# Linear-response $U$ of a two-site model and its singular response matrix

## Model and conventions

I take two equivalent sites with one orthonormal orbital each, joined by a hopping matrix element $-t$ with $t>0$. The occupation $n_i$ of site $i$ is summed over spin, and both spins occupy the same spatial orbitals. Except where I attach a reservoir, the temperature is zero and the electron number is fixed at $N=n_1+n_2=2$. A probe adds the energy $\alpha_i$ to each electron on site $i$. The mean-field energy is

$$E=E_{\rm kin}+\frac12\sum_{i,j}K_{ij}(n_i-1)(n_j-1)+\sum_i\alpha_i n_i,\qquad K=\begin{pmatrix}f&v\\ v&f\end{pmatrix}.\tag{1}$$

Here $E_{\rm kin}$ is the expectation value of the hopping. The second term is the Hartree and exchange-correlation energy to second order about $n_1=n_2=1$, with a constant on-site kernel $f$ and a constant intersite kernel $v$. I drop the zeroth order. The first order is by symmetry a common site energy, which I take as the zero of energy. I write $w=f-v$ and assume $w\ge0$.

The Kohn–Sham Hamiltonian that belongs to (1) is

$$h=\begin{pmatrix}\varepsilon_1&-t\\ -t&\varepsilon_2\end{pmatrix},\qquad \varepsilon_i=\alpha_i+\sum_jK_{ij}(n_j-1).\tag{2}$$

I define two responses at $\alpha_1=\alpha_2=0$. The bare response $\chi^0_{ij}=\partial n_i/\partial\varepsilon_j$ is the response to the probe with the mean-field potential frozen. The self-consistent response $\chi_{ij}=\partial n_i/\partial\alpha_j$ lets that potential follow the occupations. Where the inverses exist, the linear-response Hubbard parameters are defined as

$$U=\left[(\chi^0)^{-1}-\chi^{-1}\right]_{11},\qquad V=\left[(\chi^0)^{-1}-\chi^{-1}\right]_{12}.\tag{3}$$

For the matrix algebra I use the projectors

$$P=\frac12\begin{pmatrix}1&-1\\ -1&1\end{pmatrix},\qquad Q=\frac12\begin{pmatrix}1&1\\ 1&1\end{pmatrix},$$

which obey $P^2=P$, $Q^2=Q$, $PQ=QP=0$ and $P+Q=\mathbb 1$. The projector $P$ selects a transfer of charge from one site to the other, and $Q$ selects equal charging of both. In these terms

$$K=(f-v)P+(f+v)Q.\tag{4}$$

## Problem 1. The bare response

*Find the occupations for given site energies, and from them $\chi^0$.*

**Solution.** I put $\bar\varepsilon=(\varepsilon_1+\varepsilon_2)/2$ and $\Delta=\varepsilon_1-\varepsilon_2$. The eigenvalues of $h$ are

$$\varepsilon_\pm=\bar\varepsilon\pm\Omega,\qquad \Omega=\sqrt{\Delta^2/4+t^2}.$$

Both electrons occupy the lower level. By the Hellmann–Feynman theorem the weight of site $i$ in this nondegenerate level is $\partial\varepsilon_-/\partial\varepsilon_i$, so $n_i=2\,\partial\varepsilon_-/\partial\varepsilon_i$. This gives $n_1=1+m$ and $n_2=1-m$, with the transferred occupation

$$m=-\frac{\Delta}{\sqrt{\Delta^2+4t^2}}.\tag{5}$$

To first order $m=-(\varepsilon_1-\varepsilon_2)/(2t)$, and therefore

$$\chi^0=-\frac1{2t}\begin{pmatrix}1&-1\\ -1&1\end{pmatrix}=-\frac{P}{t},\qquad \chi^0_{11}=-\frac1{2t}.\tag{6}$$

The negative diagonal says that raising a site's energy drives electrons off it.

## Problem 2. The self-consistent response

*Find the relation between the probe and the transferred occupation at self-consistency, and from it $\chi$.*

**Solution.** With $n_1-1=m$ and $n_2-1=-m$, the site energies in (2) are $\varepsilon_1=\alpha_1+wm$ and $\varepsilon_2=\alpha_2-wm$. Their difference is

$$\Delta=\alpha_1-\alpha_2+2wm.$$

Solving (5) for $\Delta$ gives $\Delta=-2tm/\sqrt{1-m^2}$. I equate the two expressions:

$$\alpha_1-\alpha_2=-\frac{2tm}{\sqrt{1-m^2}}-2wm.\tag{7}$$

For $t>0$ and $w\ge0$ the right side falls monotonically from $+\infty$ to $-\infty$ as $m$ runs from $-1$ to $1$. Each probe therefore has one spin-restricted solution, and the unperturbed solution is $m=0$. Linearising about it gives $m=-(\alpha_1-\alpha_2)/(2t+2w)$, so

$$\chi=-\frac{P}{t+w},\qquad \chi_{11}=-\frac1{2t+2(f-v)}.\tag{8}$$

The induced potential opposes the probe and divides the bare response by $1+w/t$.

## Problem 3. What the singular matrices can determine

*Show that definition (3) would return $K$ if the inverses existed, that they do not exist here, and that the responses determine $f-v$ and leave $f+v$ open.*

**Solution.** To first order, (2) gives $\delta\varepsilon=\alpha+K\,\delta n$, while $\delta n=\chi^0\delta\varepsilon=\chi\alpha$. Eliminating $\delta\varepsilon$ for an arbitrary probe yields the Dyson equation

$$\chi=\chi^0+\chi^0K\chi.\tag{9}$$

If both responses were invertible, I could multiply by $(\chi^0)^{-1}$ on the left and by $\chi^{-1}$ on the right. The result would be $(\chi^0)^{-1}-\chi^{-1}=K$, that is, $U=f$ and $V=v$.

Charge conservation prevents this step. Each column of $\chi$ sums to $\partial N/\partial\alpha_j=0$, and the same holds for $\chi^0$, so both determinants vanish. Each row also sums to zero, because a uniform probe adds a multiple of the identity to $h$ and changes no orbital. The vector $(1,1)$ is thus a null vector of both matrices, in agreement with (6) and (8).

Since $\chi^0=\chi^0P$ and $\chi=P\chi$, the kernel enters (9) through the product

$$PKP=(f-v)P,$$

and the term $(f+v)Q$ of (4) drops out.

This loss extends beyond linear order. Replacing $(f,v)$ by $(f+c,\,v+c)$ adds $2cQ$ to $K$ and adds $\tfrac12c\,(N-2)^2$ to the energy (1). That addition vanishes for every state with $N=2$, so no probe of any strength at this electron number distinguishes the two kernels. Conversely, (6) fixes $t$ and (8) then fixes $w$. The responses therefore determine only the combination $f-v$ of the two kernels.

## Problem 4. Scalar inversion

*Replace the matrix inverses in (3) by reciprocals of the diagonal elements. Identify the result as an energy curvature, and find what a finite probe gives in its place.*

**Solution.** From (6) and (8),

$$U_{\rm s}=\frac1{\chi^0_{11}}-\frac1{\chi_{11}}=-2t+(2t+2w)=2(f-v).\tag{10}$$

The hopping has cancelled. To interpret what remains, I write the energy as a function of $m$. The lowest orbital with occupations $1\pm m$ has the positive coefficients $c_{1,2}=\sqrt{(1\pm m)/2}$, and two electrons in it have $E_{\rm kin}=-4tc_1c_2$. Without the probe, (1) becomes

$$E(m)=-2t\sqrt{1-m^2}+wm^2.\tag{11}$$

Adding the probe term, which is $(\alpha_1-\alpha_2)m$ up to a constant, and minimising reproduces (7). The curvatures at $m=0$ are

$$E''(0)=2t+2w=-\frac1{\chi_{11}},\qquad E_{\rm kin}''(0)=2t=-\frac1{\chi^0_{11}}.$$

Hence $U_{\rm s}$ is the curvature of the interaction energy along the path that moves charge between the sites. The site that gains charge contributes $f$, the site that loses it contributes another $f$, and their mutual interaction contributes $-2v$.

For a finite probe I set $\alpha_1=\alpha$ and $\alpha_2=0$. The bare transfer $m_0$ is (5) with $\Delta=\alpha$, and the self-consistent transfer $m$ solves (7). Replacing the derivatives in (10) by difference quotients gives

$$U_{\rm s}(\alpha)=\frac{\alpha}{m_0}-\frac{\alpha}{m}=2w+\frac{2t}{\sqrt{1-m^2}}-\sqrt{\alpha^2+4t^2},\tag{12}$$

which tends to $2w$ as $\alpha\to0$.

## Problem 5. The pseudo-inverse

*Evaluate (3) with Moore–Penrose pseudo-inverses. Then make the matrices invertible by shifting their zero eigenvalues, and find how the result depends on the shifts.*

**Solution.** The pseudo-inverse $A^+$ of a real matrix $A$ is the unique matrix for which $AA^+A=A$, $A^+AA^+=A^+$, and both $AA^+$ and $A^+A$ are symmetric. For $A=\lambda P$ with $\lambda\ne0$, the matrix $P/\lambda$ meets all four conditions, since both products equal $P$. Thus $(\chi^0)^+=-tP$ and $\chi^+=-(t+w)P$, and

$$(\chi^0)^+-\chi^+=wP=\frac{f-v}{2}\begin{pmatrix}1&-1\\ -1&1\end{pmatrix}.$$

I read off

$$U_{\rm p}=\frac{f-v}{2},\qquad V_{\rm p}=-\frac{f-v}{2}.\tag{13}$$

The same two response matrices have now given two on-site parameters related by $U_{\rm s}=4U_{\rm p}$. For $w>0$ the intersite value $V_{\rm p}$ is negative even if the kernel $v$ is repulsive.

Next I add $\gamma_0Q$ to $\chi^0$ and $\gamma Q$ to $\chi$, with nonzero constants $\gamma_0$ and $\gamma$. The projector algebra gives $(\lambda P+\gamma Q)^{-1}=P/\lambda+Q/\gamma$, so

$$(\chi^0+\gamma_0Q)^{-1}-(\chi+\gamma Q)^{-1}=wP+sQ,\qquad s=\frac1{\gamma_0}-\frac1\gamma.$$

The parameters form the family

$$U=\frac{s+w}{2},\qquad V=\frac{s-w}{2},\qquad U-V=f-v.\tag{14}$$

Comparison with (4) shows that $s$ is the value I have assigned to the undetermined sum $f+v$. By Problem 3, every member of the family reproduces (8) when used as the kernel.

Equal shifts give $s=0$ and recover (13), so the pseudo-inverse amounts to the convention $U+V=0$. The convention $V=0$ requires $s=w$ and gives $U=f-v$. For $w>0$ the pair $U=U_{\rm s}$, $V=0$ lies outside the family: as a kernel it would give $\chi_{11}=-1/(2t+4w)$, which differs from (8).

## Problem 6. Recovering both kernels with a reservoir

*Let the dimer exchange electrons with a reservoir at chemical potential zero and finite inverse temperature $\beta=1/(k_{\rm B}T)$. Keep the kernel $K$, assume $f+v\ge0$, and evaluate (3).*

**Solution.** Each spin orbital now has the Fermi–Dirac occupation $F(\varepsilon)=1/(e^{\beta\varepsilon}+1)$. The weight of site 1 in the level $\varepsilon_\pm$ is $\partial\varepsilon_\pm/\partial\varepsilon_1=\tfrac12[1\pm\Delta/(2\Omega)]$, and site 2 carries the rest. Summing over both levels and both spins gives

$$n_{1,2}=F(\varepsilon_-)+F(\varepsilon_+)\mp\frac{\Delta}{2\Omega}\left[F(\varepsilon_-)-F(\varepsilon_+)\right].$$

Because $F(-t)+F(t)=1$, the unperturbed state again has $n_1=n_2=1$. The quantity $\Omega$ has no term linear in $\Delta$, so to first order $\delta n_{1,2}=-g\bar\varepsilon\mp p\Delta/2$, where

$$p=\frac{F(-t)-F(t)}{t}=\frac{\tanh(\beta t/2)}{t},\qquad g=-2F'(t)=\frac{\beta}{2\cosh^2(\beta t/2)}.$$

The Dyson equation (9) separates into a $P$ part and a $Q$ part, and I obtain

$$\chi^0=-pP-gQ,\qquad \chi=-\frac{p}{1+p(f-v)}\,P-\frac{g}{1+g(f+v)}\,Q.$$

Both matrices are invertible because $p$ and $g$ are positive:

$$(\chi^0)^{-1}=-\frac Pp-\frac Qg,\qquad \chi^{-1}=-\left(\frac1p+f-v\right)P-\left(\frac1g+f+v\right)Q.\tag{15}$$

Their difference is $K$, so $U=f$ and $V=v$ at every finite $\beta$.

As $\beta\to\infty$, $p\to1/t$ and $g\to0$, and the responses tend to (6) and (8). The sum $f+v$ is the finite difference between the two diverging coefficients of $Q$ in (15). Inverting first and taking the limit afterwards gives $K$, whereas taking the limit first and pseudo-inverting gives $PKP$. The two orders differ by $(f+v)Q$.

## Problem 7. The effect of each value in a Hubbard correction

*Return to $N=2$ and zero temperature. Add the on-site correction*

$$E_U=\frac U2\sum_{i,\sigma}n_{i\sigma}(1-n_{i\sigma})$$

*with no intersite term, where $n_{i\sigma}$ is the occupation of site $i$ with spin $\sigma$. Find the changes in energy and response for $0\le U\le2w$.*

**Solution.** Spin restriction means $n_{i\sigma}=n_i/2$, so

$$E_U=\frac U2\sum_i n_i\left(1-\frac{n_i}2\right)=\frac U2-\frac U4\sum_i(n_i-1)^2=\frac U2\,(1-m^2).$$

Adding this to (11) gives

$$E(m)+E_U=\frac U2-2t\sqrt{1-m^2}+\left(w-\frac U2\right)m^2.\tag{16}$$

For $U\le2w$ the minimum stays at $m=0$. The correction raises its energy by $U/2$, and it replaces $w$ by $w-U/2$ in the response (8).

With $U=U_{\rm s}$ the energy rises by $w$ and the interaction curvature cancels, so the corrected response equals $\chi^0$. With $U=U_{\rm p}$ the energy rises by $w/4$ and three quarters of the interaction curvature remain. The choice of inversion thus carries over into both the total energy and the response of the corrected model.

## Problem 8. Kernels for two hydrogen atoms

*Compute $f$ and $v$ for two protons a distance $R$ apart, in Hartree atomic units, under the following model assumptions. Each site carries the frozen hydrogen 1s density $\rho(r)=e^{-2r}/\pi$ multiplied by $n_i$. The site orbitals are treated as orthonormal. The Hartree energy is that of the sum of the two site densities. Exchange is the spin-unpolarised local-density expression, evaluated for each site density separately, and correlation is omitted.*

**Solution.** The kernels are second derivatives with respect to the occupations. The attraction to the nuclei is linear in $n_i$ and contributes nothing to them. The Hartree energy is $\tfrac12f_{\rm H}(n_1^2+n_2^2)+vn_1n_2$, where $f_{\rm H}$ is the Coulomb integral of $\rho$ with itself and $v$ is that between the two sites.

The solution of Poisson's equation $\nabla^2\phi=-4\pi\rho$ that is regular at the origin and vanishes at infinity is

$$\phi(r)=\frac{1-(1+r)e^{-2r}}{r}.$$

The on-site integral is then

$$f_{\rm H}=\int\rho\,\phi\,d^3r=4\int_0^\infty re^{-2r}\left[1-(1+r)e^{-2r}\right]dr=4\left(\frac14-\frac1{16}-\frac1{32}\right)=\frac58.$$

For $v$, I average the potential of one atom over a sphere of radius $r$ about the other. The average is $[G(R+r)-G(|R-r|)]/(2rR)$, where $G(x)=x+(\tfrac34+\tfrac x2)e^{-2x}$ is an antiderivative of $x\phi(x)$. Weighting with $4\pi r^2\rho(r)$ gives

$$v=\frac2R\int_0^\infty re^{-2r}\left[G(R+r)-G(|R-r|)\right]dr.$$

Splitting the range at $r=R$ leaves integrals of polynomials times exponentials, whose sum is

$$v=\frac1R-e^{-2R}\left(\frac1R+\frac{11}8+\frac{3R}4+\frac{R^2}6\right).\tag{17}$$

The exchange energy of a site with occupation $n$ is

$$E_{\rm x}(n)=-\frac34\left(\frac3\pi\right)^{1/3}n^{4/3}\int\rho^{4/3}d^3r,\qquad \int\rho^{4/3}d^3r=\frac{27}{64\,\pi^{1/3}}.$$

The second derivative of $n^{4/3}$ at $n=1$ is $4/9$, so

$$f=f_{\rm H}+E_{\rm x}''(1)=\frac58-\frac9{64}\left(\frac3{\pi^2}\right)^{1/3}.\tag{18}$$

Under the site-by-site assumption, exchange adds nothing to $v$, and $f$ is independent of $R$.

## Problem 9. H₂ stretched to 3 Å

*Apply the model of Problem 8 to spin-restricted H₂ at $R=$ 3 Å, with an assumed hopping $t=$ 0.3 eV. Find the responses and the Hubbard parameters from each prescription, taking the reservoir at 300 K. Evaluate the scalar inversion also for a finite probe of 0.1 eV, and decide whether further stretching brings $U_{\rm s}$ or $U_{\rm p}$ to $f$.*

**Solution.** All numbers below belong to this model. The separation is 5.67 bohr. In (18) the Hartree part is 17.01 eV and the exchange part is -2.57 eV. Together with (17) this gives

- $f=$ 14.43 eV,
- $v=$ 4.80 eV,
- $w=f-v=$ 9.64 eV.

From (6) and (8), the diagonal responses are $\chi^0_{11}=$ −1.67 eV⁻¹ and $\chi_{11}=$ −0.0503 eV⁻¹. The off-diagonal elements have the same magnitudes and the opposite sign. Self-consistency divides the response by $1+w/t=$ 33.1.

The Hubbard parameters follow from (10), (13), (14) and (15). The last two columns of the table give the energy shift and the remaining transfer kernel from (16), when the listed $U$ is used in the on-site correction. The assumed hopping cancels from every entry.

| Prescription | $U$ (eV) | $V$ (eV) | $U/2$ (eV) | $w-U/2$ (eV) |
|---|---|---|---|---|
| Scalar inversion, $U=2(f-v)$ | 19.28 | not defined | 9.64 | 0 |
| Pseudo-inverse, $U=(f-v)/2$ | 4.82 | -4.82 | 2.41 | 7.23 |
| Convention $V=0$, $U=f-v$ | 9.64 | 0 | 4.82 | 4.82 |
| Reservoir, $U=f$ | 14.43 | 4.80 | 7.22 | 2.42 |

At this separation $U_{\rm p}<f<U_{\rm s}$, so every row meets the condition $U\le2w$ of Problem 7. The corrected total energies obtained with $U_{\rm s}$ and with $U_{\rm p}$ differ by $3w/4=$ 7.23 eV, although both parameters come from the same pair of response matrices.

With the reservoir, the coefficients of $-Q$ in (15) are $1/g=$ 1416.6 eV and $1/g+f+v=$ 1435.8 eV. Their difference, $f+v=$ 19.2 eV, is the information that the molecule with fixed electron number does not supply.

For the finite probe, (5) gives $m_0=$ −0.164 and the root of (7) is $m=$ −0.00503. Equation (12) then yields $U_{\rm s}(\alpha)=$ 19.268 eV, compared with 19.276 eV for an infinitesimal probe. The finite probe changes the result by less than one part in a thousand, while the choice between the two inversions changes it by a factor of four.

The separation $R$ enters both inversions only through $v$, and the plot follows $U_{\rm s}=2(f-v)$ and $U_{\rm p}=(f-v)/2$ as it varies, with the on-site kernel fixed at the reservoir result $f=$ 14.43 eV. Both parameters rise as the atoms move apart, and they keep their ratio of four. The pseudo-inverse value stays below $f$ throughout, while the scalar value crosses $f$ where $v=f/2$ and goes on rising.

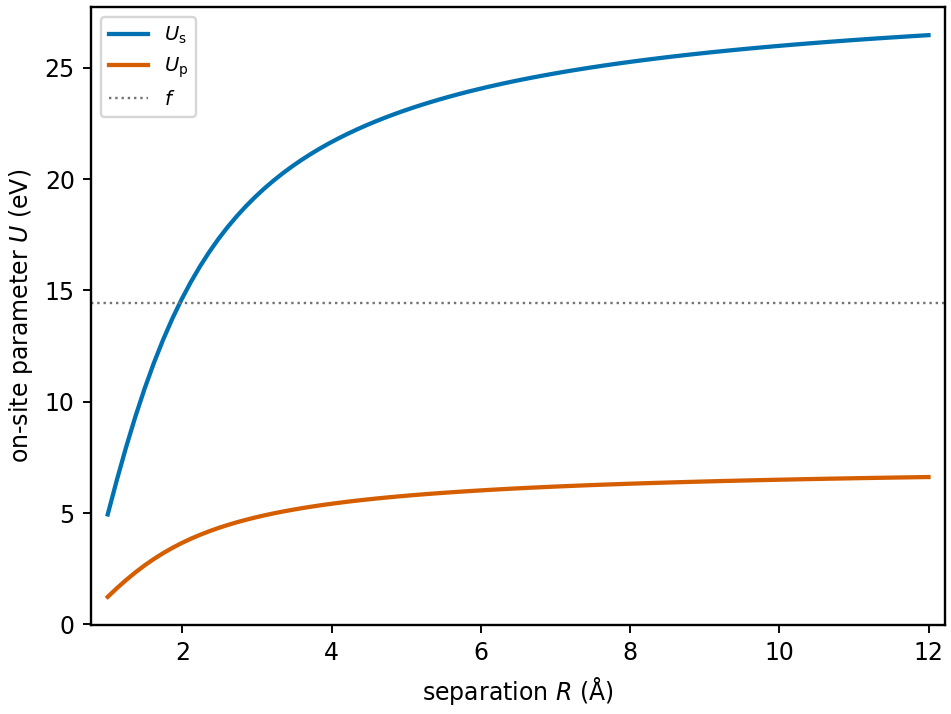

As $R\to\infty$, (17) gives $v\to0$ while $f$ stays fixed. Equations (10) and (13) hold for every $t>0$, so $U_{\rm s}$ tends to $2f=$ 28.87 eV and $U_{\rm p}$ tends to $f/2=$ 7.22 eV. Neither tends to $f$, because at any separation the charge that leaves one atom arrives on the other. At 3 Å, the one combination of kernels fixed by the response of the two-electron molecule is

$$f-v=\tfrac12U_{\rm s}=2U_{\rm p}=U_{\rm p}-V_{\rm p},$$

and its value in this model is 9.64 eV.